\section*{Hyperbolic-tangent approach to the recombination-limited steady state}

\paragraph{1. On the premises.}
An ion beam creates vacancies and interstitials in a crystalline layer of thickness $d$. Their recombination while the beam is on is the dynamic annealing treated here. The concentrations $C_V$ and $C_I$ are numbers per unit volume, averaged over regions that contain many defects. Six premises define the model and its range of validity.

\begin{description}
\item[P1.] There is one kind of vacancy and one kind of interstitial. In a compound they stand for one effective pair species, with no distinction between sublattices. The implanted atoms are not counted among them.
\item[P2.] The layer holds no defects at $t=0$. From then on, pairs are generated uniformly at a constant rate $G$ per unit volume. Each ion contributes the same number of pairs, whatever the dose, dose rate and temperature. There is no thermal generation.
\item[P3.] Defects are removed by mutual recombination and by nothing else. There are no sinks, traps or clusters, and no defect crosses the faces of the layer.
\item[P4.] The defects are dilute and well mixed: away from the immediate neighbourhood of a given vacancy, the interstitial concentration equals the layer average.
\item[P5.] The temperature $T$ is uniform and constant. The defects diffuse independently, with coefficients $D_V$ and $D_I$ and no force between them, and a pair recombines as soon as its separation falls to a capture radius $a$.
\item[P6.] Capture is quasi-stationary: it is calculated at fixed mean concentration, and its long-time rate is used at each instant.
\end{description}

\paragraph{2. On the link between $G$ and the dose rate.}
The dose rate $\varphi$ is the number of ions arriving per unit area and time, and the dose is $\Phi=\varphi t$. A steady beam of singly charged ions with current density $j$ at normal incidence has $\varphi=j/e$, where $e$ is the elementary charge. Let each ion leave $\nu$ free pairs in the layer. Pairs that recombine within their own collision cascade are excluded from $\nu$, because their positions are correlated and P4 does not describe them. A unit area then receives $\nu\varphi$ pairs per unit time, spread over the depth $d$, so that
\begin{equation}
G=g\varphi,\qquad g=\frac{\nu}{d}.
\label{eq:G}
\end{equation}
The constant $g$ is the number of free pairs per ion and unit depth. By P2 it does not depend on $\varphi$, so a power law in $G$ is the same power law in the dose rate.

\paragraph{3. On the origin of the recombination coefficient.}
The mean-square displacements of two independent random walks add, so the separation of a vacancy and an interstitial diffuses with the coefficient $D=D_V+D_I$. Let $n(r,t_a)$ be the mean interstitial concentration at distance $r$ from a vacancy of age $t_a$. In spherical symmetry the diffusion equation reads
\begin{equation}
\frac{\partial n}{\partial t_a}=\frac{D}{r}\,\frac{\partial^2 (rn)}{\partial r^2}.
\end{equation}
By P5, $n=0$ at $r=a$. By P4, $n=C_I$ far away, and also for all $r>a$ at $t_a=0$. The function $w=r(C_I-n)$ therefore obeys the one-dimensional diffusion equation, starts from zero, and is held at $aC_I$ on the boundary $r=a$. The solution of that half-space problem is a complementary error function, which gives
\begin{equation}
n=C_I\left[1-\frac{a}{r}\,\operatorname{erfc}\frac{r-a}{\sqrt{4Dt_a}}\right].
\end{equation}
By Fick's law, the number of interstitials entering the capture sphere per unit time is
\begin{equation}
4\pi a^2D\left.\frac{\partial n}{\partial r}\right|_{r=a}
=4\pi aD\,C_I\left(1+\frac{a}{\sqrt{\pi Dt_a}}\right).
\label{eq:capture}
\end{equation}
Premise P6 keeps the first term in the bracket; comment 14 evaluates the second. Multiplying by the number of vacancies per unit volume gives the recombination rate per unit volume,
\begin{equation}
KC_VC_I,\qquad K=4\pi aD.
\label{eq:K}
\end{equation}
The coefficient $K$ is a volume per unit time. The partners are of different kinds, so the product $C_VC_I$ counts each possible pair once and carries no factor $1/2$.

\paragraph{4. On the equality of the two concentrations.}
Each generation event adds one defect of each kind, and each recombination removes one of each kind. With P3 the balances are
\begin{equation}
\frac{dC_V}{dt}=G-KC_VC_I,\qquad
\frac{dC_I}{dt}=G-KC_VC_I.
\label{eq:pair}
\end{equation}
Subtraction shows that $C_V-C_I$ is constant in time, and by P2 it starts at zero. Equality is thus a consequence of the premises. It holds however different $D_V$ and $D_I$ are, since they enter both balances through the same sum. With $C=C_V=C_I$,
\begin{equation}
\frac{dC}{dt}=G-KC^2,\qquad C(0)=0.
\label{eq:rate}
\end{equation}
Here $C$ is the concentration of either species, that is, of pairs; the total concentration of point defects is $2C$.

\paragraph{5. On the scales, before any integration.}
The right-hand side of Eq.~\eqref{eq:rate} has one positive zero, the steady concentration $C_s$. Generation without loss would supply this concentration in a time $\tau=C_s/G$. Hence
\begin{equation}
C_s=\sqrt{\frac{G}{K}},\qquad \tau=\frac{1}{\sqrt{GK}}.
\label{eq:scales}
\end{equation}
Dimensions force the same exponents. The initial condition supplies no scale, so a characteristic time has the form $G^pK^q$. Since $G$ is an inverse volume per unit time, the volumes cancel for $p=q$, and the product is a time for $p+q=-1$. Both exponents are therefore $-1/2$.

If concentrations are instead written as fractions of a site density $N$, then $G$ becomes $G/N$ and $K$ becomes $KN$. The product $GK$, and with it $\tau$, is the same in both conventions.

\paragraph{6. On the integration.}
Put $y=C/C_s$ and $x=t/\tau$. Because $C_s/\tau=G$ and $KC_s^2=G$, Eq.~\eqref{eq:rate} loses all its parameters:
\begin{equation}
\frac{dy}{dx}=1-y^2,\qquad y(0)=0.
\label{eq:scaled}
\end{equation}
Dividing by $1-y^2$ requires that this factor does not vanish. The right-hand side is a polynomial in $y$, so the Picard--Lindel\"of theorem makes the solution through each point unique. The constant $y=1$ is a solution, and the solution starting at zero cannot meet it at finite $x$. Thus $0\le y<1$, the slope stays positive, and $C$ rises without overshoot. Separation of variables and partial fractions now give
\begin{equation}
x=\int_0^y\frac{dy'}{1-y'^2}
=\frac12\int_0^y\left(\frac{1}{1+y'}+\frac{1}{1-y'}\right)dy'
=\frac12\ln\frac{1+y}{1-y}.
\label{eq:integral}
\end{equation}
Exponentiating yields $(1+y)/(1-y)=e^{2x}$, so $y=(e^{2x}-1)/(e^{2x}+1)=\tanh x$. In the original variables,
\begin{equation}
\boxed{\,C(t)=\sqrt{\frac{G}{K}}\,\tanh\!\left(t\sqrt{GK}\right).}
\label{eq:result}
\end{equation}
The steady state is recombination-limited in the sense that $C$ grows until the loss $KC^2$ matches the generation $G$.

\paragraph{7. On the two ends of the curve.}
At early times the series $\tanh x=x-x^3/3+\dots$ gives
\begin{equation}
C=Gt-\tfrac13G^2Kt^3+\dots\qquad(t\ll\tau).
\end{equation}
The leading term contains no $K$: each pair generated is still present. There is no term in $t^2$, because the loss rate begins as $K(Gt)^2$, whose time integral is the cubic term. At late times the identity $1-\tanh x=2/(e^{2x}+1)$ gives
\begin{equation}
C_s-C\simeq 2C_s\,e^{-2t/\tau}\qquad(t\gg\tau).
\end{equation}
The final approach therefore has the time constant $\tau/2$. To locate the factor 2, set $C=C_s+\delta$ in Eq.~\eqref{eq:rate} and keep terms linear in $\delta$, which gives $d\delta/dt=-2KC_s\delta=-2\delta/\tau$. Both partners are in excess by $\delta$, and each excess adds $KC_s\delta$ to the recombination rate.

\paragraph{8. On the meaning of the build-up time.}
The build-up time $\tau$ is the time at which the initial tangent $Gt$ meets the plateau $C_s$. At that moment $C/C_s=\tanh 1=0.762$. It is also the mean lifetime of a defect on the plateau, where each defect is removed with probability $KC_s=1/\tau$ per unit time. By Eq.~\eqref{eq:integral}, a chosen fraction $f<1$ of the plateau is reached at
\begin{equation}
t_f=\tau\operatorname{artanh}f=\frac{\tau}{2}\ln\frac{1+f}{1-f}.
\label{eq:tf}
\end{equation}
Each such definition of a build-up time differs from $\tau$ by a numerical factor, so all of them share its dependence on $G$ and $K$.

The pairs lost up to time $t$ number $\int_0^tKC^2\,dt'=G\tau(x-\tanh x)$ per unit volume, which is $Gt-C$. The surviving fraction of all free pairs generated is accordingly
\begin{equation}
\eta=\frac{C}{Gt}=\frac{\tanh x}{x}.
\label{eq:eta}
\end{equation}
It falls from 1 at the start to $\tau/t$ on the plateau.

\paragraph{9. On time against dose.}
Insert Eq.~\eqref{eq:G} into Eq.~\eqref{eq:scales}, and define the build-up dose $\Phi_\tau=\varphi\tau$:
\begin{equation}
\tau=\frac{1}{\sqrt{gK\varphi}},\qquad
C_s=\sqrt{\frac{g\varphi}{K}},\qquad
\Phi_\tau=\sqrt{\frac{\varphi}{gK}}.
\label{eq:laws}
\end{equation}
At fixed temperature the build-up time falls as the inverse square root of the dose rate, while the plateau and the build-up dose rise as its square root. A stronger beam reaches its plateau sooner but at a larger dose. The three laws are tied together by $C_s=g\Phi_\tau$: the plateau holds the number of pairs that one build-up dose generates.

\paragraph{10. On comparisons at equal dose.}
For implants that end at the same dose, the duration $\Phi/\varphi$ changes with the dose rate, and Eq.~\eqref{eq:result} becomes
\begin{equation}
C=g\Phi\,\frac{\tanh x}{x},\qquad
x=\frac{\Phi}{\Phi_\tau}=\Phi\sqrt{\frac{gK}{\varphi}}.
\label{eq:dose}
\end{equation}
Take the logarithm of $C=C_s\tanh x$. The logarithmic derivatives of $C_s$ and $x$ with respect to $\varphi$ are $1/2$ and $-1/2$, and that of $\tanh x$ with respect to $x$ is $2x/\sinh 2x$. The local dose-rate exponent is therefore
\begin{equation}
m=\left(\frac{\partial\ln C}{\partial\ln\varphi}\right)_{\Phi}
=\frac12\left(1-\frac{2x}{\sinh 2x}\right).
\label{eq:m}
\end{equation}
The power series of $(\sinh 2x)/2x$ starts at 1 and has positive coefficients, so $m$ rises monotonically from 0 to $1/2$ as $x$ increases. The square-root dependence of the damage on dose rate thus requires $\Phi\gg\Phi_\tau$. For $\Phi\ll\Phi_\tau$ the damage tends to $g\Phi$, independent of the dose rate.

\paragraph{11. On temperature.}
Assume in addition that one thermally activated migration process governs $D$, so that
\begin{equation}
D=D_0\exp\left(-\frac{E_m}{k_BT}\right),
\label{eq:D}
\end{equation}
with $k_B$ the Boltzmann constant and with the prefactor $D_0$, the migration energy $E_m$ and the radius $a$ independent of $T$. At fixed dose rate both $C_s$ and $\tau$ are proportional to $K^{-1/2}$, hence to $\exp(E_m/2k_BT)$. A plot of $\ln C_s$ against $1/k_BT$ has the slope $E_m/2$, half the migration energy.

In Eq.~\eqref{eq:dose}, dose rate and temperature enter through the single ratio $\varphi/K$. Changing the dose rate from $\varphi$ to $\varphi'$ leaves the whole curve $C(\Phi)$ unchanged if $K$ changes by the same factor, that is, if the new temperature satisfies
\begin{equation}
\frac{1}{T'}=\frac{1}{T}-\frac{k_B}{E_m}\ln\frac{\varphi'}{\varphi}.
\label{eq:T}
\end{equation}

\paragraph{12. On the end of the implant.}
Let the beam stop at $t_e$, with concentration $C_e$, while the temperature is held. With $G=0$, Eq.~\eqref{eq:rate} becomes $d(1/C)/dt=K$, whence
\begin{equation}
C(t)=\frac{C_e}{1+KC_e(t-t_e)}\qquad(t\ge t_e).
\end{equation}
If the plateau had been reached, $KC_e=1/\tau$, and half of the pairs disappear within a further time $\tau$. Equation~\eqref{eq:dose} therefore gives the concentration at the moment the beam stops.

\paragraph{13. On what ``no sinks'' and ``equal'' require.}
Two separate relaxations of the premises lead to one equation. First, relax P3 by giving both species the same first-order loss rate $\lambda$. Their difference then obeys $d(C_V-C_I)/dt=-\lambda(C_V-C_I)$ and stays zero. Alternatively, relax P2 by starting with a vacancy concentration $\Delta$ and no interstitials. Equation~\eqref{eq:pair} then keeps $C_V=C_I+\Delta$, and we set $C=C_I$ and $\lambda=K\Delta$. In either case
\begin{equation}
\frac{dC}{dt}=G-\lambda C-KC^2,\qquad C(0)=0.
\label{eq:sink}
\end{equation}
The shift $z=C+\lambda/2K$ completes the square and gives $dz/dt=\Gamma^2/K-Kz^2$, with $\Gamma=\sqrt{GK+\lambda^2/4}$. This has the form of Eq.~\eqref{eq:rate}, so $z=(\Gamma/K)\tanh(\Gamma t+\theta)$, and the initial condition fixes $\tanh\theta=\lambda/2\Gamma$. The addition theorem for the hyperbolic tangent then yields
\begin{equation}
C(t)=\frac{G\tanh\Gamma t}{\Gamma+\tfrac12\lambda\tanh\Gamma t},\qquad
\frac{C(\infty)}{C_s}=\sqrt{1+\frac{\lambda^2\tau^2}{4}}-\frac{\lambda\tau}{2}.
\end{equation}
For $\lambda\tau\ll1$, Eq.~\eqref{eq:result} is recovered, with the plateau lowered by the fraction $\lambda\tau/2$ to first order. For $\lambda\tau\gg1$, $\Gamma$ tends to $\lambda/2$ and $C$ to $(G/\lambda)(1-e^{-\lambda t})$. The plateau is then linear in the dose rate, and the build-up time $1/\lambda$ is independent of it.

The laws \eqref{eq:laws} thus require $\varphi\gg\lambda^2/gK$, which for an initial imbalance means $\Delta\ll C_s$. Setting $C=fC_s$ in the stationary form of Eq.~\eqref{eq:sink} shows that the plateau is reduced to the fraction $f$ when
\begin{equation}
\lambda=\frac{1-f^2}{f\tau}.
\label{eq:lambda}
\end{equation}

\paragraph{14. On the consistency of a constant $K$.}
On the plateau, vacancies are created at a constant rate and removed with probability $1/\tau$ per unit time, so their ages have the distribution $e^{-t_a/\tau}/\tau$. The term dropped from the bracket of Eq.~\eqref{eq:capture}, averaged over these ages, is
\begin{equation}
\epsilon=\int_0^\infty\frac{e^{-t_a/\tau}}{\tau}\,\frac{a\,dt_a}{\sqrt{\pi Dt_a}}
=\frac{a}{\sqrt{D\tau}}=\sqrt{4\pi a^3C_s}.
\label{eq:eps}
\end{equation}
The last step uses $D\tau=D/KC_s=1/(4\pi aC_s)$. Since $\epsilon^2/3$ is the total volume of the capture spheres per unit volume, the one condition $\epsilon\ll1$ expresses both the diluteness in P4 and the quasi-stationary capture in P6. By Eq.~\eqref{eq:laws}, $\epsilon$ grows as $\varphi^{1/4}$, so this condition bounds the dose rate from above.

\paragraph{15. Numerical illustration: silicon into InP.}
Let Si$^+$ ions be implanted into InP at $150\,^{\circ}\mathrm{C}$, or $T=423.15$~K, with $j=10^{-7}$~A\,cm$^{-2}$, up to a dose $\Phi=10^{12}$~cm$^{-2}$. The layer is represented by the model P1--P6 with these assumed parameters: $\nu=100$ free pairs per ion, $d=200$~nm, $a=0.5$~nm, $D_0=10^{-3}$~cm$^2$\,s$^{-1}$ and $E_m=0.7$~eV. The results belong to this model and are not material data for InP.

The dose rate is $\varphi=6.24 \times 10^{11}$~cm$^{-2}$\,s$^{-1}$, and Eq.~\eqref{eq:G} gives $g=5.00 \times 10^{6}$~cm$^{-1}$ and $G=3.12 \times 10^{18}$~cm$^{-3}$\,s$^{-1}$. Equations~\eqref{eq:D} and \eqref{eq:K} give $D=4.60 \times 10^{-12}$~cm$^2$\,s$^{-1}$ and $K=2.89 \times 10^{-18}$~cm$^3$\,s$^{-1}$. From Eq.~\eqref{eq:scales}, the plateau is $C_s=1.04 \times 10^{18}$~cm$^{-3}$ and the build-up time is $\tau=0.333$~s.

By Eq.~\eqref{eq:tf}, the fraction $f=0.9$ of the plateau is reached after $0.490$~s, within an implant that lasts $1.60$~s. By Eq.~\eqref{eq:lambda}, a first-order loss rate of $0.634$~s$^{-1}$ would lower the plateau to that same fraction.

The table follows the same implant at three current densities, with $x$, $C$, $\eta$ and $m$ taken at the final dose from Eqs.~\eqref{eq:eta}, \eqref{eq:dose} and \eqref{eq:m}, and $\epsilon$ from Eq.~\eqref{eq:eps}.

\begin{center}
\begin{tabular}{lccc}
\hline
Current density & $j$ & $4j$ & $16j$\\
\hline
$\tau$ (s) & $0.333$ & $0.166$ & $0.0832$\\
$C_s$ (cm$^{-3}$) & $1.04 \times 10^{18}$ & $2.08 \times 10^{18}$ & $4.16 \times 10^{18}$\\
$\Phi_\tau$ (cm$^{-2}$) & $2.08 \times 10^{11}$ & $4.16 \times 10^{11}$ & $8.31 \times 10^{11}$\\
$x$ & $4.81$ & $2.41$ & $1.20$\\
$C$ (cm$^{-3}$) & $1.04 \times 10^{18}$ & $2.04 \times 10^{18}$ & $3.47 \times 10^{18}$\\
$\eta$ & $0.208$ & $0.409$ & $0.694$\\
$m$ & $0.499$ & $0.461$ & $0.281$\\
$\epsilon$ & $0.040$ & $0.057$ & $0.081$\\
\hline
\end{tabular}
\end{center}

In all three columns $\epsilon$ is below $1/10$. Each fourfold increase of the dose rate halves the build-up time and doubles the plateau and the build-up dose. The final concentration rises by the factors $1.97$ and $1.70$, both less than 2, because the fixed dose spans fewer build-up doses at each step. By Eq.~\eqref{eq:T}, the beam of current density $4j$ reproduces the curve $C(\Phi)$ of the original beam if the model layer is held at $183\,^{\circ}\mathrm{C}$.

The dose $\Phi$ is varied in the figure, which shows $C$ from Eq.~\eqref{eq:dose} on logarithmic axes for the three current densities of the table, all at $150\,^{\circ}\mathrm{C}$. For $\Phi\ll\Phi_\tau$ the curves follow the common line $g\Phi$, whatever the dose rate; a stronger beam leaves this line at a larger dose and levels off on a higher plateau. At the marked dose of $10^{12}$~cm$^{-2}$ the weakest beam has practically reached its plateau, while the strongest has reached only the fraction $0.83$ of its own.

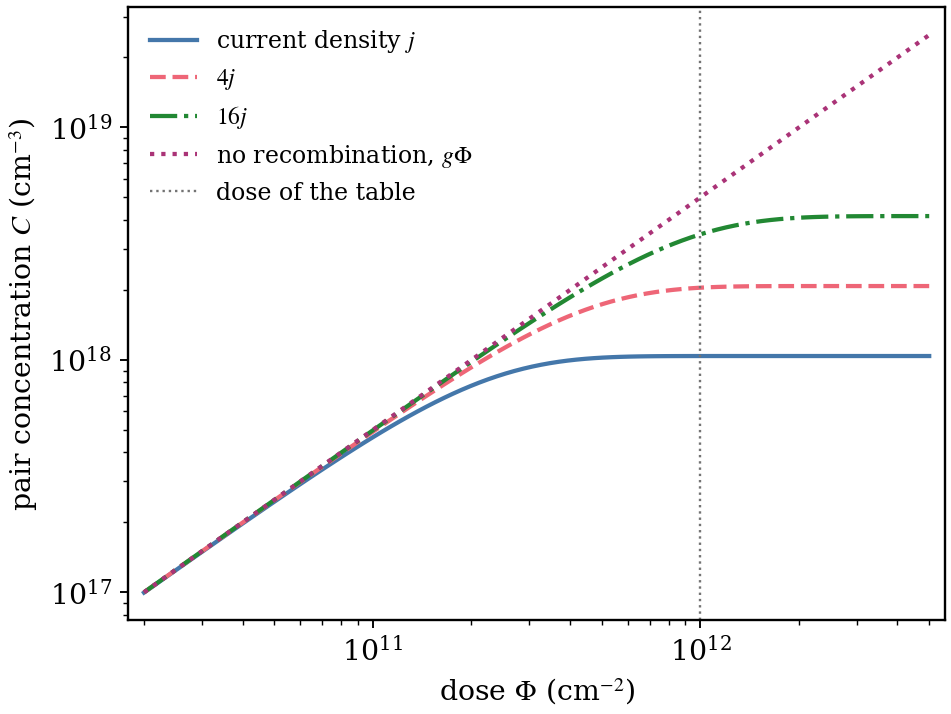

